TWO ELECTRONS IN A HARMONIC TRAP: FROM ONE-ELECTRON MOMENTS TO THE MÜLLER BOUND

1. The record and the question

Two electrons repel each other in an isotropic harmonic trap. In Hartree atomic units, used on the whole page, the Hamiltonian is

H = Σᵢ [−½∇ᵢ² + ½ω²rᵢ²] + λ/|r₁ − r₂|, with i = 1, 2, ω > 0 and λ > 0.

A variational calculation has minimised the energy over singlet wave functions whose spatial part is a correlated Gaussian (section 2). Its record has lost ω and λ. What remains are two moments for one electron, with the origin at the trap centre:

K = ⟨p²⟩ = 0.6484
X = ⟨r²⟩ = 3.5572

Both values are made for this exercise and rounded to four decimals, so each may be off by up to h = 0.00005.

Find ω and λ with their ranges of error. Then find what the recovered model says about the Müller functional, whose lowest energy for two electrons is a lower bound to the exact ground-state energy.

2. The forward model

Let u = (r₁ + r₂)/√2 and v = (r₁ − r₂)/√2. The normalised spatial function is

φ(r₁, r₂) = (ab/π²)^(3/4) exp(−au²/2 − bv²/2), with a, b > 0.

Each component of u has variance 1/(2a) and mean square momentum a/2. For v, replace a by b. Since r₁ = (u + v)/√2, and the momenta combine in the same way, three components give

K = (3/4)(a + b)
X = (3/4)(1/a + 1/b).

The vector r₁ − r₂ = √2 v has variance 1/b per component. A Gaussian vector with variance s² per component has a mean inverse length √(2/π)/s, so ⟨1/|r₁ − r₂|⟩ = √(2b/π). The energy is therefore

E(a, b) = (3/4)(a + b) + (3/4)ω²(1/a + 1/b) + λ√(2b/π).

The derivative with respect to a vanishes at a = ω. The derivative with respect to b vanishes when

(3/4)(1 − ω²/b²) + λ/√(2πb) = 0.

Multiplied by b², the left side increases strictly with b. It is negative as b → 0⁺ and positive at b = ω. There is thus one minimum, and it has b < ω: repulsion widens the distribution of the separation.

3. Inversion

The moments give the sum and the product of the exponents:

a + b = (4/3)K
ab = K/X.

Hence a and b are the two roots of one quadratic equation. The moments alone don't say which root is which, but the minimum has b < a = ω. With

q = √(1 − (9/4)/(KX))

the solution is

ω = (2/3)K(1 + q)
b = (2/3)K(1 − q)
λ = (3/4)(ω²/b² − 1)√(2πb).

The last line is the condition for b, solved for λ. The data give

q = 0.1565
ω = 0.49991
b = 0.36462
λ = 0.9988.

4. How errors in the data carry through

Differentiate a + b = (4/3)K and ab = K/X, solve for the changes of the two roots, and put a = ω:

∂ω/∂K = 4ω²/[3(ω² − b²)]
∂b/∂K = −4b²/[3(ω² − b²)]
∂ω/∂X = 4ω²b²/[3(ω² − b²)]
∂b/∂X = −4ω²b²/[3(ω² − b²)].

The common denominator contains ω² − b² = (16/9)K²q. A small q therefore amplifies errors: at fixed K the four derivatives grow as 1/q when KX falls towards 9/4, the smallest product that the uncertainty relation allows in three dimensions.

The coupling depends on ω and b through

∂λ/∂ω = (3/2)(ω/b²)√(2πb)
∂λ/∂b = −(3/8)√(2πb)(3ω² + b²)/b³.

The chain rule gives

∂λ/∂K = (∂λ/∂ω)(∂ω/∂K) + (∂λ/∂b)(∂b/∂K) = 40.0
∂λ/∂X = (∂λ/∂ω)(∂ω/∂X) + (∂λ/∂b)(∂b/∂X) = 7.15.

For comparison, ∂ω/∂K = 2.85 and ∂ω/∂X = 0.379. To first order, the largest rounding error of λ is

δλ = h(|∂λ/∂K| + |∂λ/∂X|) = 0.0024.

The signs yield more than this estimate. Both ω and λ increase with K and with X wherever KX > 9/4, and the whole rectangle of possible data satisfies this condition. The extreme values therefore lie at the corners (K − h, X − h) and (K + h, X + h):

ω lies between 0.49975 and 0.50008
λ lies between 0.9964 and 1.0011.

The pair ω = 1/2, λ = 1 is a candidate. Separate ranges don't suffice to accept it, because the errors of ω and λ are linked. The forward model decides. For this pair the condition for b gives b = 0.364569, and then

K = 0.648427
X = 3.557225.

Both values lie within h of the record, so the pair is compatible with the data. Sections 6 and 7 adopt it.

5. Why the Müller energy is a lower bound

Let h₁ = −½∇² + ½ω²r² be the one-electron operator, γ the one-electron density matrix including spin, and ρ its density. The Müller functional is

E_M[γ] = tr(h₁γ) + (λ/2)∬ρ(r)ρ(r′)/|r − r′| − (λ/2)∬Σ|γ^(1/2)(rσ, r′σ′)|²/|r − r′|.

The double integrals run over r and r′, and the sum runs over σ and σ′. The admissible γ satisfy 0 ≤ γ ≤ 1 and tr γ = 2. Call the infimum of E_M over them E_inf.

Claim: every singlet with a real, normalised spatial function φ and finite energy satisfies E_M[γ] ≤ ⟨H⟩, where γ is the density matrix of that singlet.

Step 1: write both interactions with operators. Let Φ be the operator with kernel φ(r, r′). It is self-adjoint, and tr Φ² = 1. Each spin block of γ is Φ², so its square root is Q = |Φ|. Let n(r) = Φ²(r, r), so that ρ = 2n. The one-electron energies in ⟨H⟩ and E_M[γ] agree, which leaves

⟨H⟩ − E_M[γ] = λ∬[φ(r, r′)² + Q(r, r′)² − 2n(r)n(r′)]/|r − r′|.

Step 2: cut the Coulomb kernel into balls. Let θ be 1 inside a ball with centre z and radius s, and 0 outside. Then

1/|r − r′| = (1/π)∫ds s⁻⁵ ∫d³z θ(r)θ(r′), with s from 0 to ∞.

The inner integral is the volume common to two balls of radius s whose centres are d = |r − r′| apart. This volume is (4π/3)(s³ − 3ds²/4 + d³/16) for s > d/2 and zero otherwise. The integral over s then gives π/d. All weights are positive, so it suffices to prove for each ball that

tr(θΦθΦ) + tr(θQθQ) ≥ 2[tr(θΦ²)]².

Step 3: split Φ by the sign of its eigenvalues. Write Φ = P − M with P, M ≥ 0 and PM = 0. Then Q = P + M. The cross terms cancel, and the left side equals 2[tr(θPθP) + tr(θMθM)].

Step 4: apply the Cauchy–Schwarz inequality for traces:

tr(θP²) = tr[(P^(1/2)θP^(1/2))P] ≤ √tr(θPθP) · √tr(P²).

The same holds for M. Add the two inequalities and apply Cauchy–Schwarz to the sum of two products. Since tr P² + tr M² = tr Φ² = 1, this gives

[tr(θΦ²)]² ≤ tr(θPθP) + tr(θMθM),

which is the inequality required in step 2. The claim is proved.

The ground state of H has a positive spatial function, symmetric under exchange, and is therefore a singlet of the kind required. Call its density matrix γ* and its energy E_exact. Then

E_inf ≤ E_M[γ*] ≤ E_exact.

6. The bound on the recovered wave function

For the correlated Gaussian, Q is explicit. Reversing the sign of r′ exchanges u and v, so the kernel φ(r, −r′) is the same Gaussian with a and b exchanged. The corresponding operator has the square Φ², because inversion commutes with Φ and squares to 1. Its kernel is a product of two equal one-electron Gaussians and exp[(a − b) r·r′/2]. With a > b, the power series of this exponential makes the operator positive. It is therefore Q, and

∬Q²/|r − r′| = √(2a/π).

The density n is Gaussian with variance (1/a + 1/b)/4 per component, so

∬n(r)n(r′)/|r − r′| = 2√(ab/[π(a + b)]).

With a = ω, the difference G = ⟨H⟩ − E_M[γ] becomes

G = λ√(2/π)[√ω + √b − 2√(2ωb/(ω + b))].

The bracket increases with ω and decreases with b as long as b < ω:

∂[…]/∂ω = {1 − [2b/(ω + b)]^(3/2)}/(2√ω) > 0
∂[…]/∂b = {1 − [2ω/(ω + b)]^(3/2)}/(2√b) < 0.

The bracket vanishes at b = ω and is positive for b < ω, as the claim requires. By the signs in section 4, G increases with K and with X, so the same two corners bound it. The record gives G = 0.00968 hartree, between 0.00962 and 0.00974 hartree.

At the adopted pair ω = 1/2, λ = 1, the energies of the correlated Gaussian are

⟨H⟩ = 2.0195 hartree
E_M[γ] = 2.0098 hartree.

7. The exact energy and what the bound says

With R = (r₁ + r₂)/2 and r = |r₁ − r₂|, the Hamiltonian separates. At ω = 1/2 the motion of R contributes 3ω/2 = 3/4 to the ground-state energy. The relative motion obeys

[−∇² + r²/16 + 1/r] f = εf.

Insert f = (1 + r/2)exp(−r²/8). Acting on rf, the operator −d²/dr² + r²/16 + 1/r gives (5/4)rf, hence ε = 5/4. The product f exp(−R²/2) is positive and normalisable. A positive normalisable eigenfunction of this Schrödinger operator is its ground state, so

E_exact = 3/4 + 5/4 = 2 hartree
E_inf ≤ E_exact.

The Müller value of the correlated Gaussian lies above E_exact. This doesn't contradict the bound. The theorem places the infimum below the exact energy, and it places E_M of a singlet's density matrix below the energy of that same singlet. A Müller value at some other γ is not by itself a lower bound to E_exact.

The energies ⟨H⟩ and E_M[γ] of the correlated Gaussian are plotted against the exponent b, with a = ω = 1/2 and λ = 1 held fixed. The Müller curve runs below ⟨H⟩ for b < ω and meets it at b = ω, yet over the whole range shown both curves stay above E_exact.

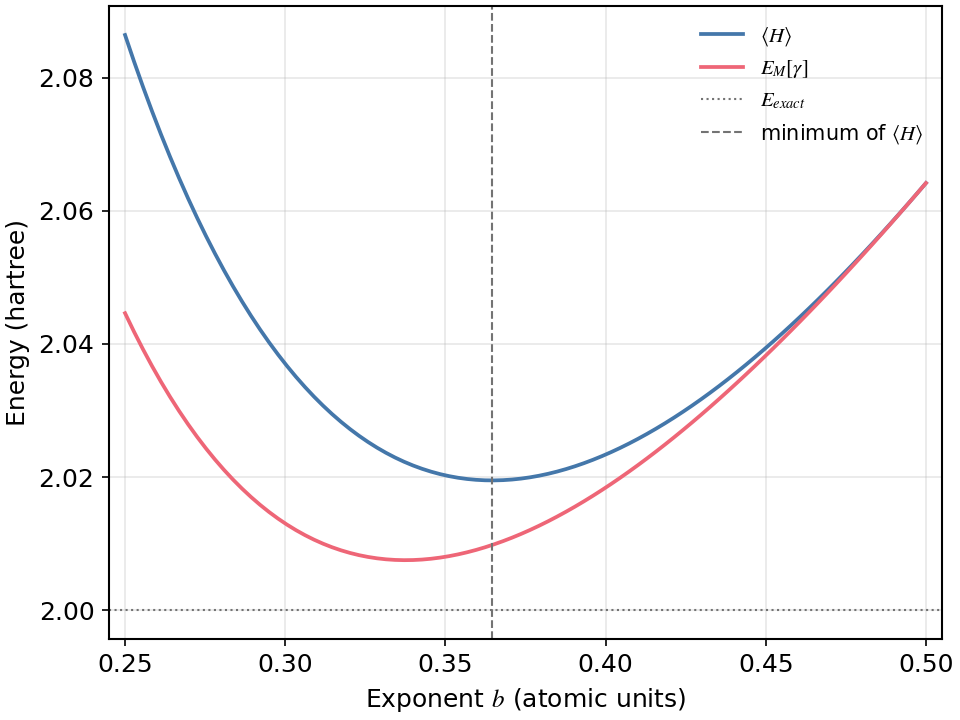

Convexity adds a statement about that γ. The term tr(h₁γ) is linear. The Hartree term is convex because the Coulomb kernel is positive definite. For each ball, tr(γ^(1/2)θγ^(1/2)θ) is concave in γ ≥ 0 by the Wigner–Yanase–Lieb theorem, and it enters with a negative sign. Hence E_M is convex. For 0 < t ≤ 1,

E_M[(1 − t)γ + tγ*] ≤ (1 − t)E_M[γ] + tE_exact < E_M[γ].

The energy falls at once on the straight path from the Gaussian's γ to γ*. The Gaussian's γ is therefore not even a local minimum of the Müller functional.

8. Result

The record is compatible with ω = 1/2 and λ = 1, within the ranges of section 4. For this model the exact ground-state energy is 2 hartree, and the infimum of the Müller functional does not exceed it.